\section*{Wegner bound on the averaged density of states}

\textbf{Claim.} If independent site energies have a bounded probability density, the averaged density of states per site is bounded by the maximum of that density, whatever the fixed hopping. For a box distribution of full width $W$ the bound is $1/W$.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item[(P1)] There are $N$ sites, $N$ finite, with orthonormal states $|i\rangle$, one orbital per site and one spin direction. The Hamiltonian is
\begin{equation}
H=h+\sum_{i=1}^{N}\varepsilon_i\,|i\rangle\langle i| ,\qquad h=h^\dagger .
\label{ham}
\end{equation}
\item[(P2)] The matrix $h$ is fixed: it does not depend on the $\varepsilon_i$. Its range and its signs are arbitrary.
\item[(P3)] The $\varepsilon_i$ are independent, with common probability density $P$ and $0\le P(\varepsilon)\le P_{\max}<\infty$. For the box, $P=1/W$ for $|\varepsilon|\le W/2$ and $P=0$ elsewhere, so $P_{\max}=1/W$.
\end{itemize}

$\mathbb{E}$ denotes the average over all site energies, and $\mathbb{E}_i$ the average over $\varepsilon_i$ with the other site energies held fixed. The retarded Green's function is
\begin{equation}
G(z)=(z-H)^{-1},\qquad z=E+i\eta,\quad \eta>0 .
\end{equation}
Let $H\psi_n=E_n\psi_n$ with normalised $\psi_n$. The local density of states, smoothed over $\eta$, is
\begin{equation}
\rho_{i,\eta}(E)=-\frac1\pi\,\mathrm{Im}\,G_{ii}(E+i\eta)
=\sum_n|\psi_n(i)|^2\,\frac{1}{\pi}\frac{\eta}{(E-E_n)^2+\eta^2},
\label{ldos}
\end{equation}
and the averaged density per site is
\begin{equation}
\rho_\eta(E)=\frac1N\sum_{i=1}^{N}\mathbb{E}\left[\rho_{i,\eta}(E)\right].
\label{dos}
\end{equation}
Its unit is states per energy, per site and per spin direction. The smoothing is removed in Section 5.

\subsection*{2. Isolating one site energy}

Put site $i$ first. Let $b$ be the column with entries $b_j=h_{ji}$, $j\ne i$, and let $H'$ be $H$ with row and column $i$ deleted. Then
\begin{equation}
z-H=\begin{pmatrix} z-h_{ii}-\varepsilon_i & -b^\dagger\\ -b & z-H'\end{pmatrix}.
\end{equation}
Write column $i$ of $G$ as $(G_{ii},u)^T$. The equation $(z-H)G=1$ gives for this column
\begin{align}
(z-h_{ii}-\varepsilon_i)\,G_{ii}-b^\dagger u&=1,\\
-b\,G_{ii}+(z-H')\,u&=0 .
\end{align}
$H'$ is Hermitian and $\mathrm{Im}\,z>0$, so $z-H'$ is invertible and $u=(z-H')^{-1}b\,G_{ii}$. Insertion into the first line yields
\begin{equation}
G_{ii}(z)=\frac{1}{z-h_{ii}-\varepsilon_i-\Sigma_i(z)},\qquad
\Sigma_i(z)=b^\dagger(z-H')^{-1}b .
\label{schur}
\end{equation}
Neither $b$ nor $H'$ contains $\varepsilon_i$. Hence $\Sigma_i$ depends on the environment of site $i$ and not on $\varepsilon_i$ itself.

\subsection*{3. A Lorentzian in the site energy}

Let $H'\varphi_m=E'_m\varphi_m$ with normalised $\varphi_m$. The spectral decomposition of $(z-H')^{-1}$ gives
\begin{equation}
\mathrm{Im}\,\Sigma_i(E+i\eta)=-\eta\sum_m\frac{|\varphi_m^\dagger b|^2}{(E-E'_m)^2+\eta^2}\le 0 .
\label{sign}
\end{equation}
Define the real quantities
\begin{equation}
a_i=E-h_{ii}-\mathrm{Re}\,\Sigma_i,\qquad
\Gamma_i=\eta-\mathrm{Im}\,\Sigma_i\ \ge\ \eta>0 .
\label{agamma}
\end{equation}
Then $G_{ii}=1/(a_i-\varepsilon_i+i\Gamma_i)$, and its imaginary part gives
\begin{equation}
\rho_{i,\eta}(E)=\frac1\pi\,\frac{\Gamma_i}{(\varepsilon_i-a_i)^2+\Gamma_i^2}.
\label{lor}
\end{equation}
At fixed environment the local density of states is a normalised Lorentzian in the variable $\varepsilon_i$. The environment sets its centre and its width, but not its area.

\subsection*{4. Averaging}

\textbf{One site.} The Lorentzian is positive, so $P$ may be replaced by $P_{\max}$ under the integral:
\begin{equation}
\mathbb{E}_i[\rho_{i,\eta}(E)]
=\int_{-\infty}^{\infty}\! d\varepsilon\,P(\varepsilon)\,\frac1\pi\frac{\Gamma_i}{(\varepsilon-a_i)^2+\Gamma_i^2}
\le P_{\max}\int_{-\infty}^{\infty}\! d\varepsilon\,\frac1\pi\frac{\Gamma_i}{(\varepsilon-a_i)^2+\Gamma_i^2}
=P_{\max}.
\label{onesite}
\end{equation}
The last integral follows from the antiderivative $\pi^{-1}\arctan[(\varepsilon-a_i)/\Gamma_i]$, which rises from $-1/2$ to $+1/2$. For the box the same antiderivative gives
\begin{equation}
\mathbb{E}_i[\rho_{i,\eta}(E)]=\frac{1}{\pi W}\left[\arctan\frac{W/2-a_i}{\Gamma_i}+\arctan\frac{W/2+a_i}{\Gamma_i}\right]<\frac1W .
\label{box}
\end{equation}

\textbf{All sites.} By independence the joint density is a product, and the integrand is non-negative. Tonelli's theorem then allows the integral over $\varepsilon_i$ to be done first. The bound (\ref{onesite}) holds for every environment, so the average over the other energies preserves it: $\mathbb{E}[\rho_{i,\eta}(E)]\le P_{\max}$. The mean over $i$ in (\ref{dos}) gives
\begin{equation}
\rho_\eta(E)\le P_{\max}\qquad\text{for every } E,\ \eta>0,\ N .
\label{smooth}
\end{equation}

\subsection*{5. Removing the smoothing}

Take $E_1<E_2$ and integrate (\ref{dos}) over this interval. With $\sum_i|\psi_n(i)|^2=1$,
\begin{equation}
\int_{E_1}^{E_2}\!\rho_\eta\,dE=\frac1N\,\mathbb{E}\sum_n w_\eta(E_n),\quad
w_\eta(x)=\frac1\pi\left[\arctan\frac{E_2-x}{\eta}+\arctan\frac{x-E_1}{\eta}\right].
\end{equation}
As $\eta\to0^+$, $w_\eta(x)$ tends to 1 for $E_1<x<E_2$, to $1/2$ at either end point, and to 0 outside. Since $0\le w_\eta\le1$ and the sum has $N$ terms, dominated convergence permits the limit inside the average. With (\ref{smooth}), and with the non-negative end-point terms dropped,
\begin{equation}
\frac1N\,\mathbb{E}\left[\#\{n:E_1<E_n<E_2\}\right]\le P_{\max}(E_2-E_1).
\label{count}
\end{equation}
A single energy $E_1$ lies in $(E_1-\delta,E_1+\delta)$ for every $\delta>0$. By (\ref{count}) the expected number of levels exactly at $E_1$ is at most $2N\delta P_{\max}$ for every $\delta$, hence zero. End points may therefore be included in (\ref{count}).

Define the averaged integrated density per site, $F_N(E)=N^{-1}\mathbb{E}[\#\{n:E_n\le E\}]$. Then
\begin{equation}
0\le F_N(E_2)-F_N(E_1)\le P_{\max}(E_2-E_1).
\label{lip}
\end{equation}
So $F_N$ is Lipschitz continuous. Such a function is differentiable almost everywhere and is the integral of its derivative. The averaged density of states $\rho_N=dF_N/dE$ thus exists as an ordinary function, without delta peaks, and
\begin{equation}
0\le\rho_N(E)\le P_{\max};\qquad \rho_N(E)\le\frac1W\ \text{ for the box.}
\label{wegner}
\end{equation}
At an energy where the derivative fails to exist, (\ref{lip}) still bounds every difference quotient by $P_{\max}$, so no divergence can sit there.

\subsection*{6. Infinite system and mobility edge}

Add one premise.

\begin{itemize}
\item[(P4)] Along a sequence of systems with $N\to\infty$, $F_N(E)$ converges to a function $F(E)$ for each $E$.
\end{itemize}

The constant in (\ref{lip}) does not depend on $N$. Taking the limit of each term gives
\begin{equation}
0\le F(E_2)-F(E_1)\le P_{\max}(E_2-E_1),
\end{equation}
and $\rho=dF/dE\le P_{\max}$ follows as before. No step used whether the eigenstates at $E$ are localised or extended. If the system has a mobility edge $E_c$, the bound therefore holds below, at and above $E_c$, and the averaged density of states cannot diverge there.

\textbf{The constant cannot be lowered.} For $h=0$ the levels are the site energies, so $\rho=P$. For the box, $\rho=1/W$ inside the box.

\subsection*{7. Three consequences}

\textbf{(a) Probability of a level.} The probability that an integer-valued count is at least 1 does not exceed its mean (Markov's inequality). For an interval $I$ of length $|I|$, (\ref{count}) gives
\begin{equation}
\mathrm{Prob}\left(H\text{ has a level in }I\right)\le N P_{\max}|I| .
\end{equation}

\textbf{(b) Minimum width.} If an interval of length $\Delta$ holds on average a fraction $f$ of all levels, then $f\le P_{\max}\Delta$. For the box,
\begin{equation}
\Delta\ge fW .
\label{width}
\end{equation}

\textbf{(c) Filling.} Let non-interacting electrons occupy the levels with the Fermi function $f_T(E-\mu)$ at temperature $T$. The averaged occupation per site and spin is $n(\mu)=\int\rho(E)f_T(E-\mu)\,dE$. Raise $\mu$ by $\delta>0$. The difference $f_T(E-\mu-\delta)-f_T(E-\mu)$ is non-negative, and its integral over $E$ is $\delta$, because $f_T$ falls from 1 to 0. Hence
\begin{equation}
0\le n(\mu+\delta)-n(\mu)\le P_{\max}\,\delta .
\label{fill}
\end{equation}

\subsection*{8. The flat band of a kagome channel}

Take a model two-dimensional channel whose sites form a kagome lattice. The Bravais vectors $\mathbf A_1,\mathbf A_2$ have equal length and enclose $60^\circ$. Each cell has sites at $0$, $\mathbf a_1=\mathbf A_1/2$ and $\mathbf a_2=\mathbf A_2/2$. Nearest neighbours are coupled by the matrix element $+t$, $t>0$, and $h_{ii}=0$.

\textbf{Clean bands.} Put $c_1=\cos\mathbf k\cdot\mathbf a_1$, $c_2=\cos\mathbf k\cdot\mathbf a_2$, $c_3=\cos\mathbf k\cdot(\mathbf a_2-\mathbf a_1)$. With Bloch phases taken at the site positions,
\begin{equation}
h_{\mathbf k}=2t\begin{pmatrix}0&c_1&c_2\\c_1&0&c_3\\c_2&c_3&0\end{pmatrix}.
\end{equation}
Let $S=c_1^2+c_2^2+c_3^2$ and $x=E/t$. The determinant is
\begin{equation}
\det(x-h_{\mathbf k}/t)=x^3-4Sx-16c_1c_2c_3 .
\end{equation}
The addition theorem gives $(c_3-c_1c_2)^2=(1-c_1^2)(1-c_2^2)$, which rearranges to $2c_1c_2c_3=S-1$. Therefore
\begin{equation}
\det(x-h_{\mathbf k}/t)=(x+2)\left[(x-1)^2-(4S-3)\right].
\label{char}
\end{equation}
One band is flat at $E=-2t$. The others are $E=t\pm t\sqrt{4S-3}$, where $4S-3\ge0$ because $h_{\mathbf k}$ is Hermitian. Since $S\le3$, both lie at or above $-2t$. The flat band is the bottom of the spectrum and holds one third of all levels, so the clean density of states contains a delta peak of weight at least $1/3$ per site. This does not conflict with (\ref{wegner}): without disorder (P3) fails, because fixed site energies have no bounded density.

\textbf{Box disorder.} The disorder term is diagonal with entries of magnitude at most $W/2$. By Weyl's inequality each level, counted from below, moves by at most $W/2$. The lowest third of the levels therefore stays in the window $[-2t-W/2,\,-2t+W/2]$. Dividing the fraction of levels in this window by its length $W$, and using (\ref{wegner}) from above, gives for the window mean
\begin{equation}
\frac{1}{3W}\le\frac1W\int_{-2t-W/2}^{-2t+W/2}\rho(E)\,dE\le\frac1W .
\label{two}
\end{equation}

\textbf{One-site average at the flat-band energy.} Take a periodic sheet of $3\times3$ cells, 27 sites, and set all site energies except $\varepsilon_i$ to zero. This is one allowed environment. Translations, and the threefold rotation about the centre of a triangle, map any site of the clean sheet to any other. The clean local Green's function $g$ is thus the trace divided by 27. From (\ref{char}),
\begin{equation}
g(z)=\frac1{27}\sum_{\mathbf k}\left[\frac{1}{z+2t}+\frac{2(z-t)}{(z-t)^2-t^2(4S_{\mathbf k}-3)}\right],
\label{g}
\end{equation}
with $\mathbf k\cdot\mathbf A_j=2\pi n_j/3$ and $n_j=0,1,2$. Equation (\ref{schur}) at $\varepsilon_i=0$ reads $1/g=a_i+i\Gamma_i$, so (\ref{box}) can be evaluated directly.

At $\mathbf k=0$, $S=3$ and a dispersive band also reaches $-2t$; at the other eight $\mathbf k$, $S<3$. Ten of the 27 levels are thus at $-2t$, and $g(-2t+i\eta)=10/(27i\eta)+O(1)$. Hence $\Gamma_i=27\eta/10+O(\eta^2)$ and $a_i=O(\eta^2)$. The clean peak $-\mathrm{Im}\,g/\pi$ diverges as $1/\eta$, while the average (\ref{box}) tends to $1/W$. In this environment the one-site average reaches the bound in the limit $\eta\to0^+$.

The plot below shows the clean peak $-\mathrm{Im}\,g/\pi$ and the one-site average (\ref{box}) at $E=-2t$ against the smoothing $\eta$, per site and per spin direction, for assumed values $t=$ 50 meV and $W=$ 20 meV. As $\eta$ decreases, the clean peak crosses the bound $1/W$ and keeps growing, while the average levels off at the bound from below.

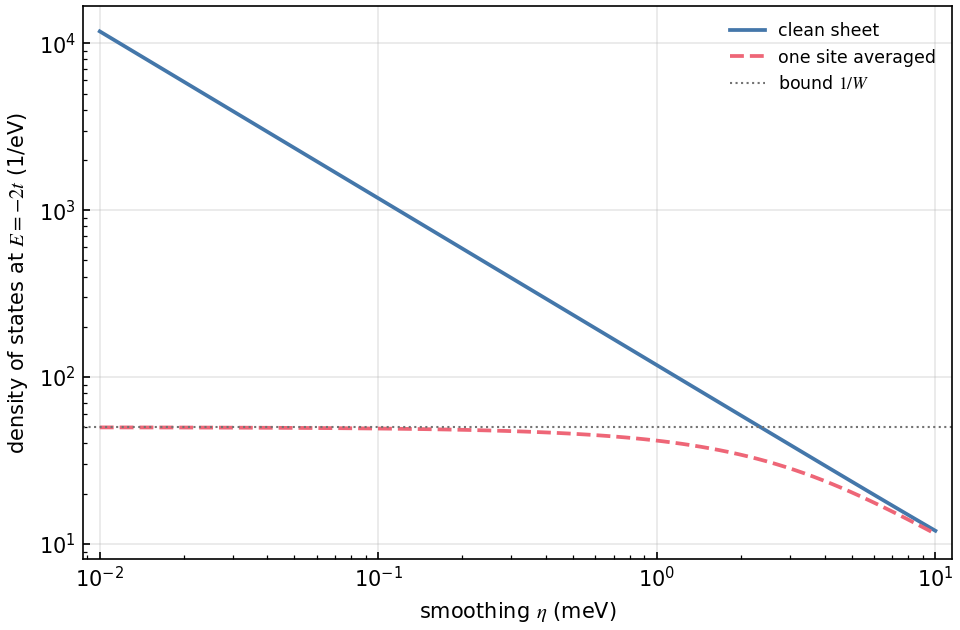

\subsection*{9. Numerical illustration}

Assumed model parameters are $t=$ 50 meV, $W=$ 20 meV and a smoothing $\eta=$ 0.1 meV. All densities below are per eV, per site and per spin direction.

\begin{itemize}
\item Clean sheet at $E=-2t$: (\ref{g}) gives $-\mathrm{Im}\,g/\pi=$ 1180.
\item Wegner bound: $1/W=$ 50.0. The smoothed clean peak exceeds it by a factor of 23.6.
\item One site averaged: $1/g$ gives $\Gamma_i=$ 0.270 meV, and (\ref{box}) gives 49.1, below the bound.
\item All sites disordered: by (\ref{two}) the density averaged over the window of width $W$ around $-2t$ lies between 16.7 and 50.0.
\end{itemize}

By (\ref{width}), one third of the levels needs an energy range of at least $W/3=$ 6.67 meV. By (\ref{fill}), the chemical potential of the channel must rise by at least the same 6.67 meV to add one third of an electron per site and spin direction.